Electron density from the area under a conductivity curve: a two-step model

Dear colleague,

The area under the real part of the electron conductivity, taken over all angular frequencies, gives the electron density without knowledge of the speed distribution or of the collision frequency. A model with two steps shows this in closed form. I set it up for the conditions of your oxygen afterglow, 20 Pa and Te = 0.2 eV. The collision cross section below is assumed, so the numbers belong to a model gas and not to oxygen.

CONVENTIONS AND PREMISES

I use SI units, e > 0 for the elementary charge, m for the electron mass, u for the electron speed and ν(u) for the momentum-transfer collision frequency. Fields vary as exp(jωt). The isotropic distribution f₀(u) is normalised by

n = 4π ∫ u² f₀(u) du, with u from 0 to ∞.

The plasma is uniform and has no static magnetic field. The probing field E is weak, f₀ is the same at every ω, and ν(u) is positive and independent of ω. The conductivity σ is that of the electrons alone. Te is an energy defined by the mean electron energy, which equals (3/2)Te, whether or not f₀ is Maxwellian.

Write the distribution as f₀ + f₁ cos θ, with θ the angle between velocity and field. To first order in E, the kinetic equation gives

(ν + jω) f₁ = (eE/m) f₀′(u).

The current density is −e times the integral of u cos θ · f₁ cos θ over velocity space. The angles contribute 4π/3, hence

σ(ω) = −(4πe²/(3m)) ∫ u³ f₀′(u) / (ν(u) + jω) du.

THE TWO-STEP MODEL

Let f₀ be a sum of two filled spheres in velocity space:

f₀(u) = A₁ for u < u₁, plus A₂ for u < u₂.

Sphere k holds the density n_k = (4π/3) A_k u_k³, and n = n₁ + n₂. A single sphere has one height and one edge, and both are fixed once n and Te are given. Two spheres are therefore the smallest number that lets the shape of f₀ vary at fixed n and Te.

The derivative of f₀ is zero except at the edges, where it is −A_k δ(u − u_k). The integral collapses to

σ(ω) = (e²/m) [ n₁/(ν₁ + jω) + n₂/(ν₂ + jω) ], with ν_k = ν(u_k).

Its real part is a sum of two Lorentzians:

Re σ(ω) = (e²/m) [ n₁ν₁/(ν₁² + ω²) + n₂ν₂/(ν₂² + ω²) ].

Up to a frequency Ω, each term integrates to an arctangent:

∫₀^Ω Re σ dω = (e²/m) [ n₁ arctan(Ω/ν₁) + n₂ arctan(Ω/ν₂) ].

As Ω → ∞ both arctangents tend to π/2, and the collision frequencies drop out:

∫₀^∞ Re σ dω = πe²(n₁ + n₂)/(2m) = πne²/(2m).

A larger ν_k lowers and broadens its Lorentzian at constant area. Moving electrons from one sphere to the other moves area between the two Lorentzians and leaves the sum unchanged.

NUMBERS

I assume a gas temperature of 300 K, an electron density n = 10¹⁵ m⁻³ and a speed-independent cross section q = 5 × 10⁻²⁰ m². The ideal-gas law gives the gas density N = 4.83 × 10²¹ m⁻³, and the collision frequency is ν(u) = Nqu.

Let E_k = mu_k²/2 be the edge energy of sphere k. The mean energy in a filled sphere is (3/5)E_k, so the condition on Te reads

(n₁E₁ + n₂E₂)/n = (5/2)Te.

This fixes the fractions:

n₁/n = (E₂ − (5/2)Te)/(E₂ − E₁), n₂/n = 1 − n₁/n.

Distribution A has assumed edges at 0.25 eV and 1 eV. Its fractions are 0.667 and 0.333, and its collision frequencies are 7.16 × 10⁷ s⁻¹ and 1.43 × 10⁸ s⁻¹.

Distribution B has assumed edges at 0.4 eV and 0.8 eV. Its fractions are 0.750 and 0.250.

Case C keeps the distribution of A but replaces ν(u) by a constant, equal to ν₁ of A.

Numerical integration of Re σ over all ω gives these areas, listed with the zero-frequency conductivity:

A: σ(0) = 0.328 S/m, area = 4.4264 × 10⁷ S m⁻¹ s⁻¹
B: σ(0) = 0.288 S/m, area = 4.4264 × 10⁷ S m⁻¹ s⁻¹
C: σ(0) = 0.394 S/m, area = 4.4264 × 10⁷ S m⁻¹ s⁻¹

The formula πne²/(2m) gives 4.4264 × 10⁷ S m⁻¹ s⁻¹. A and B share n, Te and the cross section, yet differ in σ(0). A and C share f₀ and differ in σ(0). The area is the same in all three cases.

The curve that starts highest, C, ends lowest, and the one that starts lowest, B, ends highest, so that a deficit at low frequency is made up in the tail. Plotted is Re σ(ω) for the three cases, all with n = 10¹⁵ m⁻³, Te = 0.2 eV and the same gas density.

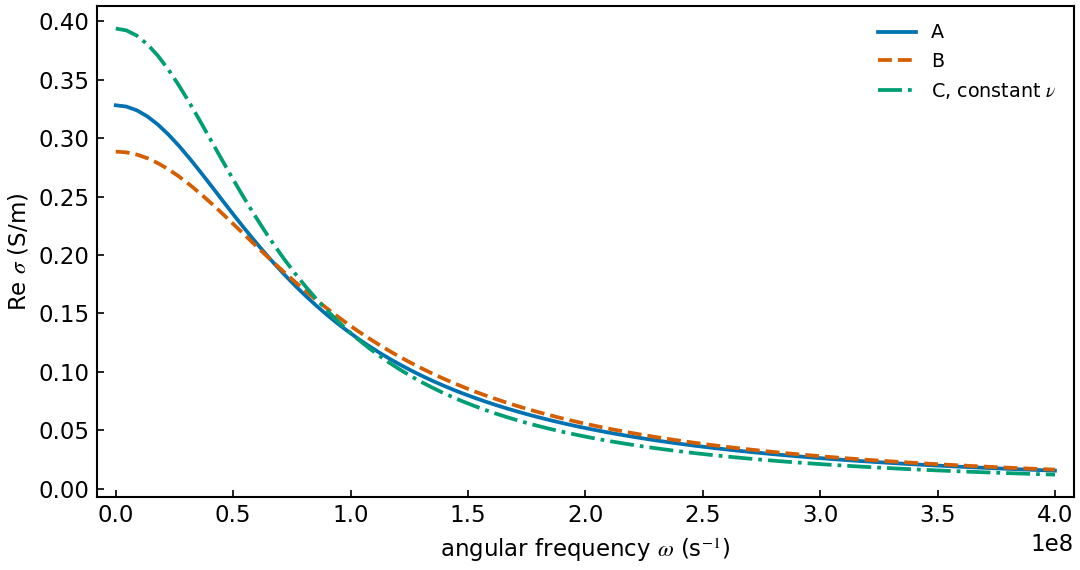

Distribution A also shows what happens if one collision frequency is fitted to the curve. At ω = 0 the conductivity corresponds to an effective value n/(n₁/ν₁ + n₂/ν₂) = 8.59 × 10⁷ s⁻¹. At high frequency, Re σ approaches (e²/m)(n₁ν₁ + n₂ν₂)/ω², which corresponds to (n₁ν₁ + n₂ν₂)/n = 9.55 × 10⁷ s⁻¹. The two values differ, so no single Lorentzian reproduces the curve. The area still returns n.

COMPARISON WITH THE GENERAL STATEMENT

For a smooth f₀, define the density per unit edge speed,

w(u) = −(4π/3) u³ f₀′(u).

The conductivity then has the form of the model, with a continuum of spheres in place of two:

σ(ω) = (e²/m) ∫ w(u)/(ν(u) + jω) du.

If u³f₀ vanishes at u = 0 and at u → ∞, integration by parts gives

∫ w(u) du = 4π ∫ u² f₀(u) du = n.

If ∫ |w(u)| du is finite, the integrals over ω and u may be exchanged. The inner integral is arctan(Ω/ν(u)), which is bounded by π/2 and tends to π/2 at each u. Therefore

∫₀^∞ Re σ dω = πne²/(2m)

for every f₀ and ν(u) that satisfy the premises. Where f₀ rises with speed, w(u) is negative, and the argument is unchanged.

A Maxwellian provides a check. With u_T = √(2Te/m) and x = u/u_T,

w(u) du = n · (8/(3√π)) x⁴ exp(−x²) dx.

For the same ν(u) = Nqu this gives σ(0) = 4ne²/(3√π mNqu_T) = 0.331 S/m. The numerical area is 4.4264 × 10⁷ S m⁻¹ s⁻¹, in agreement with the two-step results.

USING IT ON A SWEEP

The density follows from the full area as

n = (2m/(πe²)) ∫₀^∞ Re σ dω.

If your axis is the ordinary frequency f = ω/(2π), the area over f is ne²/(4m).

A sweep that stops at Ω collects the fraction

S(Ω) = (2/π) [ (n₁/n) arctan(Ω/ν₁) + (n₂/n) arctan(Ω/ν₂) ].

For an assumed limit Ω = 10⁹ s⁻¹, distribution A gives S = 93.9 %, and the Maxwellian gives 93.9 %. Inserting the truncated area of A into the density formula would return 9.39 × 10¹⁴ m⁻³ instead of n. The missing part depends on f₀ and ν(u), since the arctangents have not reached π/2.

The premise of a fixed f₀ also sets a condition on the timing. In an afterglow n and f₀ change with time, so all points of one sweep must refer to the same n and f₀. In a reproducible afterglow, this is met by taking every frequency at the same delay after switch-off, with a time window short enough that n and f₀ stay constant within it.